Glass transition temperature from temperature-dependent constraints

Under the premises below, the glass transition temperature Tg of a covalent network of composition x follows from a count of its bond-length and bond-angle constraints:

Tg(x)/Tg(x_ref) = (3 − n_ref)/(3 − n(x)).

Here n(x) is the number of constraints per atom that are still active at Tg(x), and n_ref is the same number for a reference composition x_ref at its own glass transition temperature. Because the count depends on temperature, the relation is an implicit equation for Tg(x).

1. Conventions and premises

The network has N atoms in three dimensions, with N → ∞, and the pressure is fixed. T is the absolute temperature, k_B is Boltzmann's constant and η is the shear viscosity of the supercooled liquid. Entropies and constraint numbers are given per atom.

A constraint fixes one bond length or one bond angle. It is active if it survives an observation time t, which is the same for all compositions, and broken otherwise. A floppy mode is a displacement of the atoms that leaves every active constraint unchanged to first order, with rigid translations and rotations of the whole network excluded.

P1. Fixed viscosity. Tg(x) is the temperature at which η reaches a value η_g that is the same for all compositions.

P2. Adam–Gibbs relation. With S_c > 0 the configurational entropy per atom,

η(T,x) = η∞ exp[B/(T S_c(T,x))].   (1)

The barrier factor B > 0 and the prefactor η∞ < η_g are independent of T and x.

P3. Entropy from floppy modes. Each floppy mode has Ω > 1 configurations, independently of the other modes, and these configurations make up S_c. The number Ω is independent of T and x.

P4. Independent constraints. The gradients of the active constraints with respect to the atomic coordinates are linearly independent. An angle that is fixed by the other angles at the same atom is left out of the count.

P5. Thermal release. The constraints fall into classes j, with w_j(x) constraints of class j per atom. Each breaks at the rate Γ_j = ν_j exp[−E_j/(k_B T)]. The attempt frequency ν_j and the barrier E_j are positive and independent of T and x.

2. From constraints to entropy

Let n(T,x) be the number of active constraints per atom. A small displacement of the atoms is a vector with 3N components. Requiring that one constraint stay unchanged to first order gives one homogeneous linear equation for these components. The active constraints together give Nn equations, and by P4 their matrix has rank Nn.

By the rank–nullity theorem the solutions form a space of dimension 3N − Nn. Three translations and three rotations of the whole network belong to this space, because they change no length and no angle. The remaining 3N − Nn − 6 dimensions are the floppy modes. Dividing by N and letting N → ∞ gives the number of floppy modes per atom,

f(T,x) = 3 − n(T,x).   (2)

By P3 the Nf modes have Ω^(Nf) configurations. Boltzmann's formula gives the total entropy k_B ln[Ω^(Nf)] = Nf k_B ln Ω, so that per atom

S_c(T,x) = f(T,x) k_B ln Ω.   (3)

The condition S_c > 0 in P2 therefore requires n < 3.

3. The active fraction of each class

By P5 the probability q_j that a constraint has survived for a time t obeys dq_j/dt = −Γ_j q_j, with q_j = 1 at t = 0. Integration gives

q_j(T) = exp(−Γ_j t) = exp[−ν_j t exp(−E_j/(k_B T))].   (4)

For N → ∞ this probability equals the active fraction of the class. Summing over the classes,

n(T,x) = Σ_j w_j(x) q_j(T).   (5)

Since dΓ_j/dT = Γ_j E_j/(k_B T²), the chain rule gives dq_j/dT = −q_j Γ_j t E_j/(k_B T²). We collect these derivatives in the dimensionless release term

D(T,x) = −T ∂n/∂T = Σ_j w_j q_j Γ_j t E_j/(k_B T).   (6)

No term of this sum is negative. On heating at fixed composition, n therefore cannot rise and f cannot fall. A class that stays active at all temperatures is the limit E_j → ∞, in which q_j = 1 and its contribution to D vanishes.

4. The ratio of glass transition temperatures

Set T = Tg(x) in (1), use P1 and take the logarithm:

ln(η_g/η∞) = B/[Tg(x) S_c(Tg(x),x)].

The left side is positive by P2. Insert (3) and solve for the product of temperature and floppy-mode number:

Tg(x) f(Tg(x),x) = C,  with  C = B/[k_B ln Ω · ln(η_g/η∞)].   (7)

The quantities η_g, B, η∞ and Ω are independent of composition by P1 to P3, so C is one positive temperature shared by all compositions. Equation (7) holds in particular for the reference. Write

T_ref = Tg(x_ref),  n_ref = n(T_ref,x_ref),  n(x) = n(Tg(x),x).

Equating the two expressions for C and using (2) gives Tg(x)(3 − n(x)) = T_ref(3 − n_ref), that is,

Tg(x)/T_ref = (3 − n_ref)/(3 − n(x)).   (8)

The four constants have dropped out, and one reference temperature takes their place. Equation (8) holds when both compositions satisfy P1 to P4 with n < 3 at their respective transitions. Premise P5 supplies the temperature dependence needed to evaluate the two counts.

5. Uniqueness and slope

Define Φ(T) = T[3 − n(T,x)] at fixed x, so that (7) reads Φ = C. Where the count gives n ≥ 3, Φ is not positive and there is no solution.

Suppose that n < 3 at some temperature. Because n cannot rise on heating, the temperatures with n < 3 form an interval that extends to infinity. At its lower end Φ tends to zero, since either T or 3 − n does. Inside it, Φ is the product of the strictly increasing factor T and a positive factor that does not decrease. Hence Φ rises continuously and without bound, and it passes through C once. The solution Tg(x) exists and is unique.

To find how it moves with composition, differentiate Tg[3 − n(Tg,x)] = C along the solution:

(f − Tg ∂n/∂T) dTg/dx − Tg ∂n/∂x = 0.

With (6) this becomes

dTg/dx = Tg (∂n/∂x)/(f + D),   (9)

where all quantities are taken at Tg(x). The denominator is positive, so Tg rises when the change of composition adds constraints at fixed temperature. The release term D reduces the slope, because a rise in Tg breaks some of the constraints that were active before.

6. Counting in a Ge_xSe_(1−x) network

Take a model selector glass with Ge atom fraction x. Assume that each Ge atom has four bonds in a regular tetrahedron and that each Se atom has two bonds that are not collinear. Dihedral angles are unconstrained.

Bond lengths. Each bond is shared by two atoms, so there are [4x + 2(1 − x)]/2 = 1 + x length constraints per atom, whichever species the bonds join.

Angles at Se. Two bonds enclose one angle, which gives 1 − x constraints per atom.

Angles at Ge. Four bonds enclose six angles, and P4 requires the number that are independent. Let u_a, with a = 1 to 4, be the unit vectors along the bonds, so that u_a·u_b = −1/3 for a ≠ b. A small change δu_a is perpendicular to u_a. The cosine of an angle therefore changes by

δ(u_a·u_b) = δu_a·(u_b + u_a/3) + δu_b·(u_a + u_b/3),

where each bracket is the part of one bond vector perpendicular to the other. Each bracket has squared length 8/9, so each of the six gradients has squared length 16/9. Two angles that share a bond have gradients with scalar product −1/3 − 1/9 = −4/9. Two opposite angles share no bond, and their gradients are orthogonal.

The matrix of these scalar products is G = (16/9)I − (4/9)A. Here I is the 6 × 6 unit matrix, and A has the entry 1 for two different angles that share a bond and 0 elsewhere. A has the eigenvalue 4 for the uniform vector, 0 for the three vectors that are odd under exchange of opposite angles, and −2 for the two even vectors whose entries sum to zero. The eigenvalues of G are thus 0 (once), 16/9 (three times) and 8/3 (twice). Its rank is five, so the Ge angles give 5x constraints per atom.

Assume now that the bond lengths and the Ge angles stay active at all temperatures considered. The Se angles are released according to (4), with barrier E, attempt frequency ν, rate Γ and active fraction q(T). Equations (5) and (2) give

n = (1 + x) + 5x + (1 − x)q,  f = 2 − 6x − (1 − x)q.   (10)

Since q is positive, f > 0 requires x < 1/3 in this model. Choose x_ref = 0 and write q_ref = q(T_ref), so that n_ref = 1 + q_ref. Equation (8) becomes

Tg(x)/T_ref = (2 − q_ref)/[2 − 6x − (1 − x)q(Tg(x))].   (11)

The denominator is linear in x, so the inverse function is explicit:

x = [2 − q(Tg) − (2 − q_ref)T_ref/Tg]/[6 − q(Tg)].   (12)

In (9) we now have ∂n/∂x = 6 − q > 0 and D = (1 − x)qΓtE/(k_B Tg). The model's Tg therefore rises with Ge content.

7. The limit of sharp release

Define the release temperature T_b by q(T_b) = 1/2, which means Γt = ln 2. Solving for the temperature gives T_b = E/(k_B Λ), where Λ = ln(νt/ln 2) is taken to be positive. Equation (4) can then be written

q(T) = exp[−ln 2 · exp(Λ(1 − T_b/T))].   (13)

For Λ → ∞ at fixed T_b, q tends to 1 below T_b and to 0 above it. By (10), f then jumps at T_b from 1 − 5x to 2 − 6x.

Take T_ref < T_b, so that q_ref = 1 and C = T_ref. If the solution lies below T_b, the Se angles are active and (11) gives

Tg = T_ref/(1 − 5x)  for 0 ≤ x < x₁ = (1 − T_ref/T_b)/5.   (14a)

The bound x₁ is the composition at which this expression reaches T_b. If the solution lies above T_b, the Se angles are broken and

Tg = T_ref/(2 − 6x)  for (2 − T_ref/T_b)/6 = x₂ < x < 1/3.   (14b)

Between x₁ and x₂ the constant C lies inside the jump of Φ. Then Φ < C below T_b and Φ > C above it, so the solution for finite Λ tends to T_b. Equation (11) fixes the active fraction with which it does so:

Tg = T_b,  q = (2 − 6x − T_ref/T_b)/(1 − x)  for x₁ ≤ x ≤ x₂.   (14c)

This fraction falls from 1 at x₁ to 0 at x₂. Along the plateau, the constraints added with Ge are balanced by the release of Se angles, and n(x) stays at 3 − T_ref/T_b.

8. Numerical illustration

For the model Ge_xSe_(1−x) selector glass we assume T_ref = 300 K, a barrier E = 1.1 eV, an attempt frequency ν = 10¹³ s⁻¹ and an observation time t = 100 s. The results rest on these assumed parameters and are the model's.

They give Λ = 34.9 and T_b = 365.7 K, which lies above T_ref. The reference has q_ref = 0.9997 and n_ref = 1.9997, so C = 300.1 K. The plateau of the sharp limit runs from x₁ = 0.0359 to x₂ = 0.197.

The table lists the numerical solution of (11), with q from (4). The last column is the sharp limit (14a) to (14c) at the same T_b.

x       q(Tg)    n(x)     Tg (K)    sharp limit (K)
0    1.000    2.000    300.0     300.0
0.02    0.987    2.087    328.6     333.3
0.05    0.883    2.139    348.5     365.7
0.10    0.633    2.170    361.4     365.7
0.15    0.341    2.190    370.4     365.7
0.20    0.024    2.219    384.3     375.0
0.22    0    2.320    441.3     441.2

At x = 0.10, equation (8) reads

Tg/T_ref = (3 − 1.9997)/(3 − 2.1696) = 1.205,

so Tg = 361.4 K. To recover this from the viscosity itself, assume η_g = 10¹² Pa s and η∞ = 10⁻⁴ Pa s. The reference then fixes B/(k_B ln Ω) = 1.11 × 10⁴ K through (7), and solving η = η_g with (1), (3) and (10) gives 361.4 K again.

At this composition the release term is D = 9.20, larger than f = 0.830. Equation (9) gives a slope of 193 K per unit of x, compared with 2340 K per unit of x if D is dropped.

Tg rises steeply at small Ge content, flattens while the Se angles are being released, and rises steeply again once they are broken. The curves are the solution of (11) for Λ = 34.9 and the sharp limit (14a) to (14c), both with T_ref = 300 K and T_b = 365.7 K. At finite Λ the corners at x₁ and x₂ are rounded, and the plateau between them becomes a gentle rise through T_b.

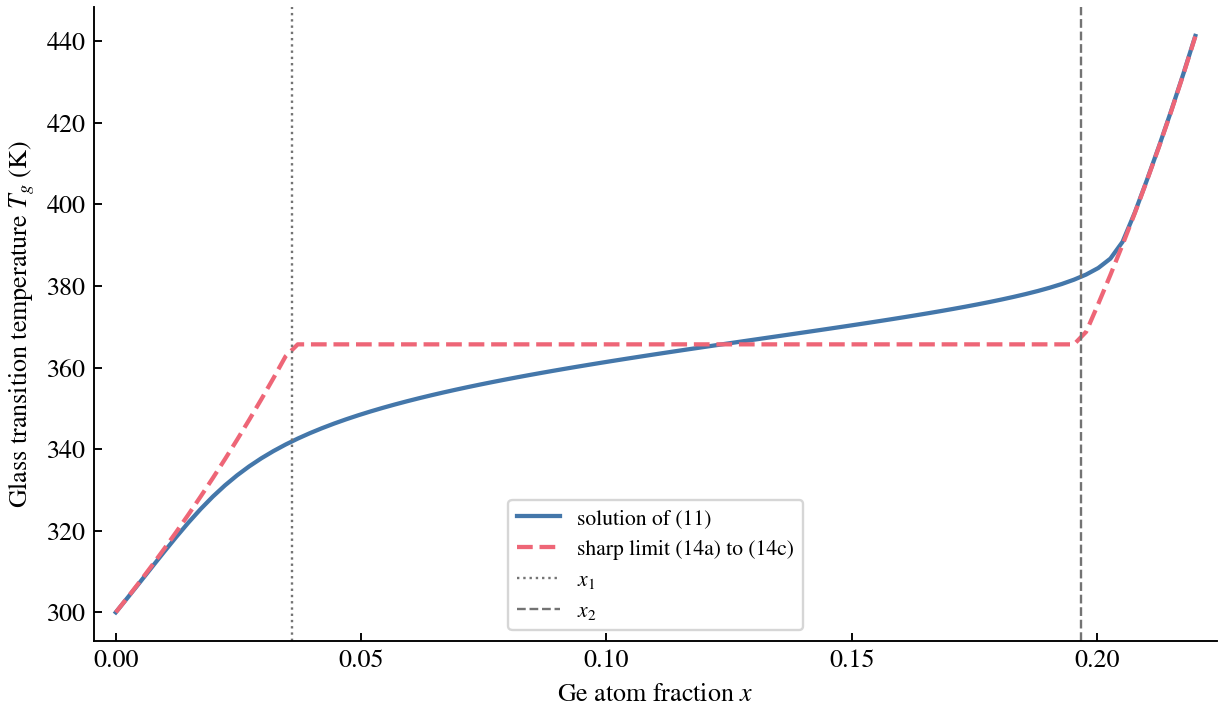

Holding q = 1 at all temperatures would give Tg = 600 K at x = 0.10, and no solution at x = 1/5, where 1 − 5x vanishes. With the constraints counted at the transition itself, the model glass with x = 1/5 has 0.781 floppy modes per atom there and a glass transition at 384.3 K.